# Trap density and trap depth from averaged 1/f noise

**Data.** I have gate-referred noise of n-channel MOSFETs with an SiO₂ gate oxide, gate area 1000 nm × 1000 nm, oxide thickness 20 nm, at 300 K. The numbers are made for this exercise and rounded as data are. Each is a mean over 400 nominally identical transistors. Spectral densities are one-sided.

| frequency (Hz) | mean $S$ (V²/Hz) |
|---|---|
| 1 | 5.92 × 10⁻¹¹ |
| 100 | 1.90 × 10⁻¹¹ |
| 10000 | 2.19 × 10⁻¹³ |

I want the trap density $N_t$, per volume and energy, and the depth $d$ to which the traps reach. The first and last rows will fix both; I keep the middle row for a test.

**Assumed parameters.** The oxide has an assumed relative permittivity of 3.9, which gives the capacitance per area $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$. A trap at depth $x$ below the channel interface has the correlation time $\tau=\tau_0e^{x/\lambda}$, with assumed $\lambda=$ 0.1 nm and $\tau_0=$ 10⁻¹⁰ s.

## From one trap to the spectrum

My premises:

- The traps are independent and uniformly distributed in energy and in depth for $0<x<d$.
- The energy distribution extends many $kT$ to both sides of the Fermi level.
- $\tau$ doesn't depend on the trap energy.
- Each trapped electron shifts the gate voltage by $q/(WLC_{ox})$, as if it sat at the interface. I return to this weight below.

A trap with mean occupancy $p$ has the occupancy autocovariance $p(1-p)e^{-|t|/\tau}$. With $\omega=2\pi f$, its one-sided spectral density is

$$4p(1-p)\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{4p(1-p)\,\tau}{1+\omega^2\tau^2}.$$

For Fermi occupancy, $dp/dE=-p(1-p)/kT$, so

$$\int p(1-p)\,dE=kT .$$

In depth, $dx=\lambda\,d\tau/\tau$. Writing $\tau_m=\tau_0e^{d/\lambda}$ for the deepest traps, I get

$$S(f)=\frac{2A}{\pi f}\left[\arctan(\omega\tau_m)-\arctan(\omega\tau_0)\right],\qquad A=\frac{q^2kT N_t\lambda}{WLC_{ox}^2}.$$

For $1/(2\pi\tau_m)\ll f\ll1/(2\pi\tau_0)$ the bracket tends to $\pi/2$, and

$$S(f)=\frac{q^2kT N_t\lambda}{WLC_{ox}^2\,f}.$$

This is the 1/f range between the corner frequencies of the deepest and the shallowest traps. For $f\ll1/(2\pi\tau_m)$, with $\tau_m\gg\tau_0$, the spectrum is flat instead, at four times $A\tau_m$. So a point on the flat part and a point on the 1/f part carry different information, and together they separate $A$ from $\tau_m$.

At my frequencies I drop the second arctangent. It is at most $2\pi f\tau_0$, which is 6.3 × 10⁻⁶ at the highest frequency. What remains is

$$S_a=\frac{2A}{\pi f_a}\,g_a,\qquad g_a=\arctan x_a,\qquad x_a=2\pi f_a\tau_m ,$$

where $a=1,2,3$ numbers the rows of the table.

## Solving for the two parameters

The amplitude cancels in the ratio

$$\frac{f_1S_1}{f_3S_3}=\frac{\arctan(2\pi f_1\tau_m)}{\arctan(2\pi f_3\tau_m)} .$$

Before I search for a root, I check that there is a single one. The logarithmic slope of $g$ is

$$\ell(x)=\frac{d\ln g}{d\ln\tau_m}=\frac{x}{(1+x^2)\arctan x}.$$

Its reciprocal $(x+1/x)\arctan x$ has the derivative $(1-1/x^2)\arctan x+1/x$. This is positive for $x\ge1$ term by term, and for $x<1$ because $\arctan x<x$. Hence $\ell$ falls with $x$, so $\ell_1>\ell_3$, and the ratio rises steadily with $\tau_m$ from $f_1/f_3$ to 1. The measured ratio, 0.0270, lies in that interval, so one $\tau_m$ fits.

The root is $\tau_m=$ 0.00675 s. The corner frequency $1/(2\pi\tau_m)$ is 23.6 Hz, between the first and the last row. Then

$$d=\lambda\ln\frac{\tau_m}{\tau_0},\qquad A=\frac{\pi f_3S_3}{2g_3},\qquad N_t=\frac{A\,WLC_{ox}^2}{q^2kT\lambda}.$$

I find

- $d=$ 1.803 nm,
- $A=$ 2.19 × 10⁻⁹ V²,
- $N_t=$ 9.85 × 10¹⁶ cm⁻³ eV⁻¹.

## How much the transistors scatter

The voltage step of one electron is 9.28 × 10⁻⁵ V. Dividing $A$ by its square leaves the dimensionless number

$$n=N_t\,WL\,kT\,\lambda,$$

here 0.255. It is the mean variance of the trapped-electron number per unit of $\ln\tau$. Since it is below one, I need to know how strongly the random placement of traps moves the spectrum from one transistor to the next.

I take the traps as Poisson distributed in depth and energy. The time records are taken as long enough, and the amplifier as quiet enough, that placement is the sole source of scatter. By Campbell's theorem, the covariance of a sum over Poisson-distributed traps is the integral of the product of single-trap contributions over their density. The energy part is

$$\int p^2(1-p)^2\,dE=kT\int_0^1p(1-p)\,dp=\frac{kT}{6}.$$

For the depth part I set $u=\tau/\tau_m$ and again move the lower limit to zero. Dividing by both mean values gives the relative covariance for a single transistor:

$$c_{ab}=\frac{x_ax_b\,j_{ab}}{6n\,g_ag_b},\qquad j_{ab}=\int_0^1\frac{u\,du}{(1+x_a^2u^2)(1+x_b^2u^2)} .$$

The integrals are

$$j_{aa}=\frac{1}{2(1+x_a^2)},\qquad j_{ab}=\frac{1}{2(x_a^2-x_b^2)}\ln\frac{1+x_a^2}{1+x_b^2}\quad(a\ne b).$$

Two limits are useful:

$$c_{aa}\to\frac{1}{3\pi^2n}\quad\text{(1/f range)},\qquad c_{aa}\to\frac{1}{12n}\quad\text{(flat range)}.$$

With the inferred parameters, the relative standard deviation between single transistors is 36 percent in the last row and 57 percent in the first. Averaging over $M$ independent transistors divides every $c_{ab}$ by $M$. For my $M=$ 400 the two standard errors are 1.8 and 2.9 percent.

## Carrying the errors through

Let $\delta_a$ be the relative error of $S_a$. To first order,

$$\delta_a=\delta\ln A+\ell_a\,\delta\ln\tau_m .$$

The rows $a=1$ and $a=3$ give

$$\delta\ln\tau_m=\frac{\delta_1-\delta_3}{\ell_1-\ell_3},\qquad \delta\ln A=\frac{\ell_1\delta_3-\ell_3\delta_1}{\ell_1-\ell_3}.$$

In the limit of a flat first point and a last point deep in the 1/f range, $\ell_1\to1$ and $\ell_3\to0$. The density then inherits the error of the last row, while the time constant inherits the difference of both errors. Here $\ell_1=$ 0.9988 and $\ell_3=$ 0.0015, and I keep the full expressions:

$$\operatorname{var}(\ln\tau_m)=\frac{c_{11}+c_{33}-2c_{13}}{M(\ell_1-\ell_3)^2},$$

$$\operatorname{var}(\ln A)=\frac{\ell_1^2c_{33}+\ell_3^2c_{11}-2\ell_1\ell_3c_{13}}{M(\ell_1-\ell_3)^2}.$$

At fixed $\lambda$, $\tau_0$, temperature and geometry, $\delta\ln N_t=\delta\ln A$ and $\delta d=\lambda\,\delta\ln\tau_m$. The standard errors are

- for $N_t$: 1.8 × 10¹⁵ cm⁻³ eV⁻¹, or 1.8 percent;
- for $\tau_m$: 3.4 percent;
- for $d$: 0.0034 nm.

The logarithm is what makes the depth error so small: a relative error in $\tau_m$ is multiplied by $\lambda$, not by $d$.

## Testing the middle row

The fitted parameters predict 1.87 × 10⁻¹¹ V²/Hz at 100 Hz. The logarithm of measured over predicted value is 0.016. Its error is

$$\delta_2-w\,\delta_1-(1-w)\,\delta_3,\qquad w=\frac{\ell_2-\ell_3}{\ell_1-\ell_3},$$

because the prediction itself moves with the two fitted rows. Using all six covariances, I get a standard error of 0.022. The residual is smaller than that, so the middle row agrees with the model.

Where on the spectrum do the three rows lie? The plot shows them with the fitted $S(f)$ and its two limits, all for $A=$ 2.19 × 10⁻⁹ V² and $\tau_m=$ 0.00675 s. The first row sits on the flat part and the last on the 1/f part, while the middle row lies above the corner frequency, where the curve is already close to the 1/f line.

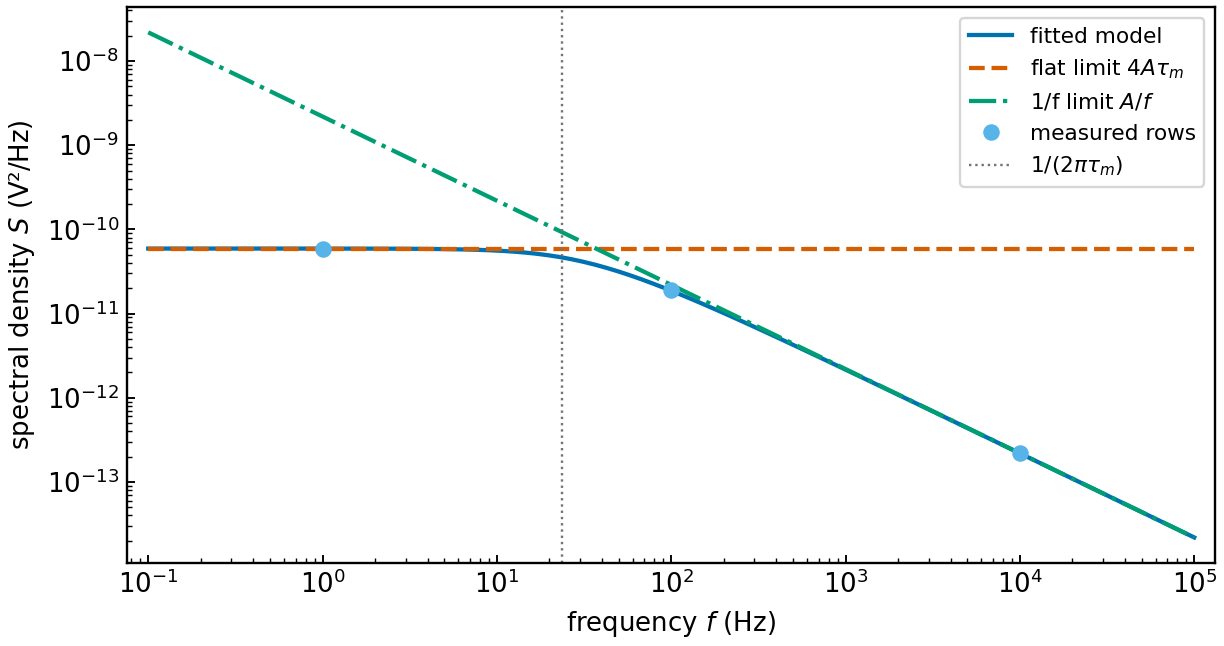

## What the assumed parameters do

The statistical errors are conditional on $\lambda$ and $\tau_0$. The spectrum fixes $A$ and $\tau_m$, hence the product $N_t\lambda$ and the ratio $d/\lambda$ once $\tau_0$ is assumed. Raising $\lambda$ by a small fraction lowers $N_t$ by the same fraction and raises $d$ by it. Their product is free of $\lambda$:

$$N_td=\frac{n}{WL\,kT}\ln\frac{\tau_m}{\tau_0},$$

which is 1.78 × 10¹⁰ cm⁻² eV⁻¹ here.

A tenfold larger $\tau_0$ lowers $d$ by $\lambda\ln10$, or 0.23 nm. That exceeds the statistical error of $d$. A relative error in the oxide thickness enters $N_t$ with the factor $-2$, through $C_{ox}^2$.

Now the interface weight. A charge at depth $x$ shifts the gate voltage by the fraction $1-x/t_{ox}$ of the interface value. For traps no deeper than $d$, the squared weight lies between $(1-d/t_{ox})^2$ and 1. At the same $\tau_m$ and the same $S_3$, the density therefore lies between my $N_t$ and

$$\frac{N_t}{(1-d/t_{ox})^2},$$

which is larger by the factor 1.21. This possible shift exceeds the statistical error, so the quoted uncertainty belongs to the model with interface weight.

## Closing the loop

I made the data from that same model with $N_t=$ 10¹⁷ cm⁻³ eV⁻¹ and $d=$ 1.8 nm, then displaced the values to imitate scatter and rounded them. Both inferred parameters lie within one standard error of these inputs.